PULSED LATCHES IN A SCAN CHAIN: RACE AND CYCLE TIME AT THE FAST CORNER

PROBLEM

A scan chain has N = 64 pulsed latches in series. In every clock cycle each latch receives one pulse of width w = 40 ps and is transparent while the pulse is high. The output Q of each latch drives the scan input D of the next through a link, which consists of a wire and, if needed, n identical delay buffers. One pulse must move each bit by one latch. The shift clock has period T = 200 ps.

The chain is a model system. Its fast-corner times are assumed:

Latch
• opening edge to Q settled, longest: t_cq = 26 ps
• opening edge to first change of Q, shortest: t_ccq = 18 ps
• D to Q while transparent, longest: t_dq = 28 ps
• setup time before the closing edge: t_setup = 12 ps
• hold time after the closing edge: t_hold = 6 ps

Clock
• skew, the largest offset between the pulses of any two latches: t_s = 10 ps

Link
• wire delay: 4 ps shortest, 6 ps longest
• delay per buffer: 11 ps shortest, 14 ps longest

(a) Derive the least link delay that prevents a race. Show what happens without buffers, and find the number of buffers per link.
(b) Derive a condition on T that suffices for a chain of any length. Evaluate it for the buffered chain, and compare it with the least period of the chain of 64 latches.
(c) Let w be adjustable down to an assumed minimum of 14 ps, with the latch times unchanged. Which n and w give the lowest period bound?
(d) At the typical corner of the model, w and all latch and link delays, including setup and hold times, are longer by an assumed factor r = 1.25, while t_s is unchanged. Would a race check at that corner have been enough?

SOLUTION

1. Conventions

Latch i opens in cycle m at mT + δ_i and closes at mT + δ_i + w. The offsets δ_i are constant in time, and |δ_i − δ_j| ≤ t_s for every pair. Successive pulses do not overlap.

If the new bit is settled at D at time a, it is settled at Q by

max(opening edge + t_cq, a + t_dq).

Q does not begin to change earlier than t_ccq after the opening edge, whether the new bit reaches D before or during the pulse.

The shortest and longest link delays are

t_short = 4 ps + n · 11 ps
t_logic = 6 ps + n · 14 ps.

A constraint must hold for all delays and offsets within these bounds. Equality counts as fulfilled. The source of the scan input meets the setup and hold times of latch 1, and its bit is early enough for latch 1 to release it by δ_1 + t_cq after the nominal edge.

2. Part (a): the race

Take latch i and its successor in the same cycle, and count time from the opening edge of latch i.

• Earliest change at the successor's D: t_ccq + t_short.
• Latest closing edge of the successor: w + t_s.
• The successor's old bit must stay at D until t_hold after that edge.

Hence t_ccq + t_short ≥ w + t_s + t_hold, or

t_short ≥ t_hold + w + t_s − t_ccq.   (1)

The width w enters because the hold time is referred to the closing edge, while the new bit is launched at the opening edge.

Numbers:

t_short ≥ (6 + 40 + 10 − 18) ps = 38.0 ps.

The bare wire supplies 4 ps, so 34.0 ps are missing.

Failure without buffers: let latch i release a bit at its opening edge, and let its successor be late by t_s. The bit is settled at the successor by

t_cq + wire = (26 + 6) ps = 32.0 ps.

The successor's setup deadline is

w + t_s − t_setup = (40 + 10 − 12) ps = 38.0 ps.

The bit meets this deadline. The successor therefore stores the new bit in place of the old one, and the bit has advanced two latches in one pulse. T does not occur in (1), so a slower shift clock does not remove the race.

Number of buffers: n must be at least

34.0 ps / 11 ps = 3.09.

Rounding up gives n = 4. Then

t_short = 48.0 ps,
race margin = t_short − 38.0 ps = 10.0 ps.

3. Part (b): the cycle time

A bit that leaves latch i in cycle m is captured by latch i+1 in cycle m+1. Let x_i be the latest arrival time at latch i, measured from the nominal opening time of the capturing cycle. The latch rule and the link delay give

x_(i+1) = max(δ_i + t_cq, x_i + t_dq) + t_logic − T.   (2)

Setup at latch j requires

x_j ≤ δ_j + w − t_setup.   (3)

Repeated use of (2) turns x_j into the largest of the terms

δ_(j−k) + t_cq + k t_logic + (k − 1) t_dq − kT,   k = 1, …, j − 1.

Term k describes a bit released by an opening edge k links upstream, which then passes k − 1 transparent latches. The worst offset is δ_(j−k) − δ_j = t_s. The skew enters once per path, not once per link, because a bit that passes a transparent latch is delayed by t_dq from its arrival, whatever that latch's offset.

Define

A = t_cq + t_setup + t_s − w.

Inserting term k in (3) and dividing by k gives

T ≥ t_logic + t_dq + (A − t_dq)/k,   k = 1, …, N − 1.   (4)

Two cases follow:

• A ≥ t_dq: the right side does not increase with k. The case k = 1 decides, and T ≥ t_logic + A.
• A < t_dq: the right side rises with k towards t_logic + t_dq and stays below it.

Both are covered, for every N, by

T ≥ max(t_dq + t_logic, t_cq + t_logic + t_setup + t_s − w).   (5)

In the first case (5) is also necessary for any chain of at least two latches. In the second it is the smallest bound that serves all lengths.

Numbers for n = 4:

t_logic = (6 + 4 · 14) ps = 62.0 ps
A = (26 + 12 + 10 − 40) ps = 8.0 ps

A is smaller than t_dq = 28 ps, so the first entry of (5) decides:

T ≥ (28 + 62.0) ps = 90.0 ps.

For the chain of 64 latches, the largest k in (4) is N − 1 = 63:

T ≥ 90.0 ps − (28 − 8.0) ps / 63 = 89.68 ps.

The finite chain gains 0.32 ps over the length-independent bound. The shift period of 200 ps satisfies both.

4. Part (c): choosing the pulse width

The two constraints pull w in opposite directions. By (5), a wider pulse never raises the period bound. By (1), the race limits the width to

w_max = t_ccq + t_short − t_hold − t_s.   (6)

For each n, w = w_max therefore gives the lowest bound. Inserting (6) in the second entry of (5) gives

t_logic + A = (t_logic − t_short) + (t_cq − t_ccq) + t_setup + t_hold + 2 t_s.   (7)

At the race limit this entry contains the spread of the link delay, the spread of the clock-to-Q delay, the sum of setup and hold times, and twice the skew. One t_s comes from the late receiver in the race, the other from the late launcher in the setup path.

Each added buffer raises t_logic + t_dq by 14 ps and (7) by (14 − 11) ps = 3.0 ps. Both entries rise with n, so the smallest n with an admissible width is best.

n = 0: w_max = 6.0 ps, below the minimum of 14 ps; excluded.

n = 1:
  w_max = 17.0 ps
  t_logic + t_dq = 48.0 ps
  t_logic + A = 51.0 ps
  bound: T ≥ 51.0 ps

n = 2:
  w_max = 28.0 ps
  t_logic + t_dq = 62.0 ps
  t_logic + A = 54.0 ps
  bound: T ≥ 62.0 ps

The choice is n = 1 with w = 17.0 ps. The pulse is now so narrow that the second entry of (5) decides: setup and skew are no longer hidden inside the transparent time. Still, the bound falls from 90.0 ps in part (b) to 51.0 ps, because the shorter pulse removes 3 buffers from every link. The price is the race margin, which is zero at w = w_max.

With one buffer per link, the period bound is still falling when the pulse width reaches the race limit at 17.0 ps; with two buffers, it is already flat at the limit of 28.0 ps, but higher. The curves show the bound (5) against w for n = 1 and n = 2, with the fast-corner latch and link times and the skew t_s = 10 ps held fixed. Each curve is admissible only up to the race limit for its own n.

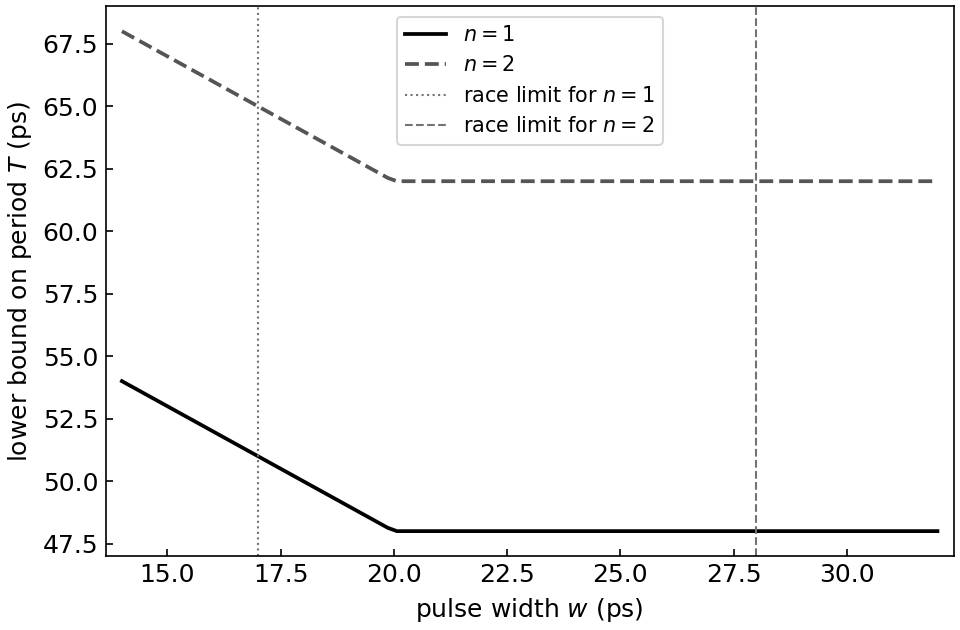

5. Part (d): why the fast corner decides the race

Return to w = 40 ps at the fast corner. With all times except the skew multiplied by r, the race margin is

M(r) = r B − t_s,   B = t_ccq + t_short − t_hold − w,   (8)

where B is taken at the fast corner, r = 1.

Try n = 3, one buffer fewer than in part (a):

B = (18 + 37.0 − 6 − 40) ps = 9.0 ps
typical corner: M = 1.25 · 9.0 ps − 10 ps = 1.2 ps
fast corner: M = 9.0 ps − 10 ps = -1.0 ps

The chain passes at the typical corner and fails at the fast one. A check at the typical corner would not have been enough.

The reverse inference is safe within this model. If M(1) ≥ 0, then B ≥ t_s ≥ 0, and M(r) ≥ M(1) for every r ≥ 1. With n = 4 the margin grows from 10.0 ps at the fast corner to 15.0 ps at the typical one.

The period bound must be checked at the slower corner. For n = 4 the first entry of (5) still decides there:

T ≥ 1.25 · (28 + 62.0) ps = 112.5 ps.

The shift period of 200 ps satisfies this too.

RESULTS

(a) t_short ≥ 38.0 ps; 4 buffers per link.
(b) T ≥ 90.0 ps for any length; T ≥ 89.68 ps for 64 latches.
(c) One buffer per link and w = 17.0 ps; T ≥ 51.0 ps.
(d) No. With 3 buffers per link the typical corner passes and the fast corner fails.